# Appendix: Response of a self-terminated etch depth to changed conditions

## Model

An iron surface is exposed to trifluoroacetylacetone vapour from time $t=0$. The etch is described by a model with four premises, which set the range of validity of all that follows.

1. The surface carries $\sigma$ equivalent, independent sites per unit area. All are active at $t=0$, and no new ones form.
2. An active site releases one metal atom as a volatile complex at the constant rate $k_e$ and is active again afterwards. Any oxidation step is included in $k_e$.
3. An active site is permanently blocked by ligand fragments at the constant rate $k_d$. While the site is active, removal and blocking are independent Poisson processes.
4. Both reactions start from one adsorbed ligand, which occupies an active site for a fraction $\theta$ of the time. Adsorption and desorption are fast compared with both reactions, and the vapour is uniform over the surface.

With $\beta=1/k_BT$, the rates are taken as

$$k_e=\theta\nu_e\,e^{-\beta E_e},\qquad k_d=\theta\nu_d\,e^{-\beta E_d},$$

where the prefactors and barriers do not depend on temperature. The occupancy $\theta$ is set through the vapour pressure and is held fixed when the temperature changes. If $\Omega$ is the volume per metal atom, removing one atom per site lowers the mean surface by $\ell=\sigma\Omega$.

The reference state has the assumed parameters $E_e$ = 1.0 eV, $E_d$ = 1.2 eV, $\nu_e=\nu_d$ = 10¹¹ s⁻¹, $\theta$ = 0.5, $\sigma$ = 2 nm⁻² and $\Omega$ = 0.01 nm³. The numerical results therefore belong to the model and are not properties of iron or of the ligand. The temperature is $T_0$ = 500 K, and a timed exposure lasts $t_0$ = 10 s.

## Question

How do the final depth, the time needed to approach it and the depth after the timed exposure respond to each of these changes, made one at a time?

- **A.** The temperature rises by $\Delta T$ = 25 K.
- **B.** The decomposition barrier $E_d$ rises by $\Delta E$ = 0.05 eV.
- **C.** Both barriers rise by $\Delta E$.
- **D.** The occupancy $\theta$ is halved.
- **E.** An impurity blocks active sites permanently at a temperature-independent rate $k_b$, equal to the reference value of $k_d$.

## The depth and its apparent barrier

The active lifetime $s$ of a site has the probability density $k_d e^{-k_d s}$. For a given lifetime, the number $n$ of atoms removed is Poisson distributed with mean $k_e s$. Averaging over lifetimes gives a geometric distribution,

$$P(n)=\int_0^\infty k_d e^{-k_d s}\,\frac{(k_e s)^n e^{-k_e s}}{n!}\,ds=(1-p)\,p^n,\qquad p=\frac{k_e}{k_e+k_d},$$

for $n=0,1,2,\dots$ Its mean is $p/(1-p)=k_e/k_d$, so the final mean depth is

$$d_\infty=\ell\,\frac{k_e}{k_d}=\ell\,\frac{\nu_e}{\nu_d}\,e^{-\beta(E_e-E_d)}.\tag{1}$$

Define the apparent barrier of a depth $d$ as $E_{\rm app}=-\partial\ln d/\partial\beta$. For the final depth it is $E_e-E_d$, which is negative when decomposition has the higher barrier.

A site is still active at time $s$ with probability $e^{-k_d s}$. The mean depth at time $t$ is thus

$$d(t)=\ell k_e\int_0^t e^{-k_d s}\,ds=d_\infty\left(1-e^{-x}\right),\qquad x=k_d t.\tag{2}$$

The etch starts at the speed $\ell k_e$ and dies away with the time constant $\tau=1/k_d$. At fixed $t$ and $\ell$, differentiating Eq. (2) gives

$$\delta\ln d=\delta\ln k_e-g(x)\,\delta\ln k_d,\qquad g(x)=1-\frac{x}{e^x-1}.\tag{3}$$

The series $(e^x-1)/x=\sum_{j\ge0}x^j/(j+1)!$ increases from 1 without bound, so $g$ increases from 0 to 1.

Let a change multiply the removal rate by $a$ and the total blocking rate by $b$. The initial speed is then multiplied by $a$, the time constant by $1/b$ and the final depth by $a/b$. Since $0<g<1$, integrating Eq. (3) shows that the factor for the timed depth lies between $a$ and $a/b$.

## Predictions by reasoning

**A. Heating.** Both rates rise, and blocking rises by the larger factor because its barrier is higher. The etch starts faster, stops sooner and ends shallower. To first order in $\Delta T$, $\ln d_\infty$ changes by $(E_e-E_d)\Delta T/k_BT_0^2$, which predicts a factor of 0.793. The bounds $a>1$ and $a/b<1$ leave the sign for the timed depth open.

**B. A more stable ligand.** Sites work at the same speed and live longer. The final depth and the time constant both grow by $e^{\Delta E/k_BT_0}$, a factor greater than $e$ because $\Delta E$ exceeds $k_BT_0$ = 0.0431 eV. The timed depth grows by a smaller factor.

**C. Both barriers raised.** The two rates fall by a common factor, so $p$ and the whole distribution $P(n)$ are unchanged. The same final depth is reached more slowly, and the timed depth falls.

**D. Half the occupancy.** The occupancy cancels from Eq. (1). The final depth stays the same, the time constant doubles, and the timed depth falls by less than half. The cancellation rests on premise 4. In a variant D′, removal needs two ligands and $k_e\propto\theta^2$, with the same reference rates. Then $a=1/4$ and $b=1/2$, and the final depth halves. The response of the final depth to occupancy thus measures the difference between the two reaction orders.

**E. A second blocking channel.** Independent Poisson rates add, so $k_d+k_b$ replaces $k_d$ and $b=2$. The initial speed is unchanged, the final depth and the time constant halve, and the timed depth falls by less than half.

## Calculation

In the reference state $k_e$ = 4.16 s⁻¹ and $k_d$ = 0.0401 s⁻¹. A site removes 104 atoms on average, and $\ell$ = 0.0200 nm. Hence $d_\infty$ = 2.07 nm and $\tau$ = 24.9 s. The timed exposure has $x_0=k_dt_0$ = 0.401 and removes 0.686 nm.

By Eq. (2), a change multiplies the timed depth by

$$f=\frac{a}{b}\,\frac{1-e^{-bx_0}}{1-e^{-x_0}}.$$

For heating, $a=e^{wE_e}$ and $b=e^{wE_d}$, with $w=1/k_BT_0-1/k_B(T_0+\Delta T)$. Raising a barrier multiplies its rate by $e^{-\Delta E/k_BT_0}$. Each entry in the table is a ratio to the reference value.

| Change | Initial speed, $a$ | Time constant, $1/b$ | Final depth, $a/b$ | Timed depth, $f$ |
|---|---|---|---|---|
| A: heating | 3.02 | 0.265 | 0.802 | 1.89 |
| B: $E_d$ raised | 1 | 3.19 | 3.19 | 1.14 |
| C: both barriers raised | 0.313 | 3.19 | 1 | 0.357 |
| D: $\theta$ halved | 1/2 | 2 | 1 | 0.550 |
| D′: $\theta$ halved, $k_e\propto\theta^2$ | 1/4 | 2 | 1/2 | 0.275 |
| E: impurity | 1 | 1/2 | 1/2 | 0.835 |

Every entry has the predicted sign, and each $f$ lies between $a$ and $a/b$.

### The open sign in case A

Heating deepens the timed etch although it reduces the final depth. Equation (3) gives the apparent barrier at fixed time,

$$E_{\rm app}(t)=E_e-g(x)\,E_d.$$

It falls from $E_e$ at short times to $E_e-E_d$ = −0.200 eV at long times, and equals 0.775 eV for the reference exposure. For $0<E_e<E_d$ it passes through zero once, at the root $x^*$ of

$$\frac{x^*}{e^{x^*}-1}=1-\frac{E_e}{E_d},$$

which is $x^*$ = 2.92. Heating by $\Delta T$ raises $x$ from 0.401 to 1.51, still below $x^*$, so the timed depth increases throughout that interval. Provided $\theta\nu_dt_0>x^*$, the timed depth has a maximum at

$$T^*=\frac{E_d}{k_B\ln(\theta\nu_dt_0/x^*)}.$$

Here $T^*$ = 538 K, where the exposure removes 1.41 nm. Above $T^*$, further heating makes the timed etch shallower.

The maximum at $T^*$ appears when Eq. (2) is plotted against temperature, here for exposures of 1 s, $t_0$ = 10 s and 100 s, with the other parameters at their reference values. At low temperature few sites are blocked during the exposure and the depth rises with $k_e$, while at high temperature nearly all are blocked and each curve joins the falling final depth $d_\infty$. A longer exposure has its maximum at a lower temperature and a greater depth.

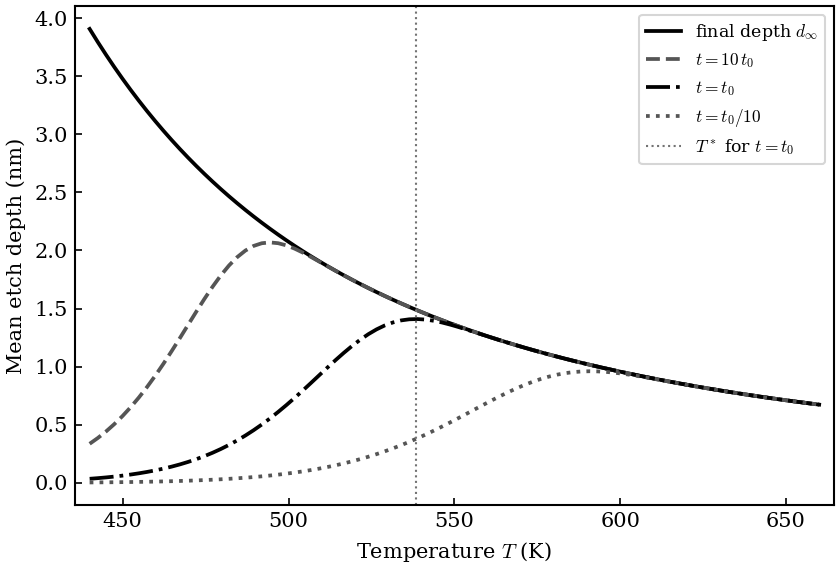

### The temperature response in case E

With the impurity present, $d_\infty=\ell k_e/(k_d+k_b)$. Because $k_b$ does not depend on temperature, the apparent barrier of the final depth becomes

$$E_{\rm app}=E_e-\frac{k_d}{k_d+k_b}\,E_d.$$

It is positive when $k_b/k_d>E_d/E_e-1$, a threshold of 0.200 in this model. At $k_b=k_d$ it equals 0.400 eV. The impurity therefore reverses the response to heating: the rise $\Delta T$ multiplies the final depth by 0.802 in the clean vapour and by 1.27 in the contaminated one.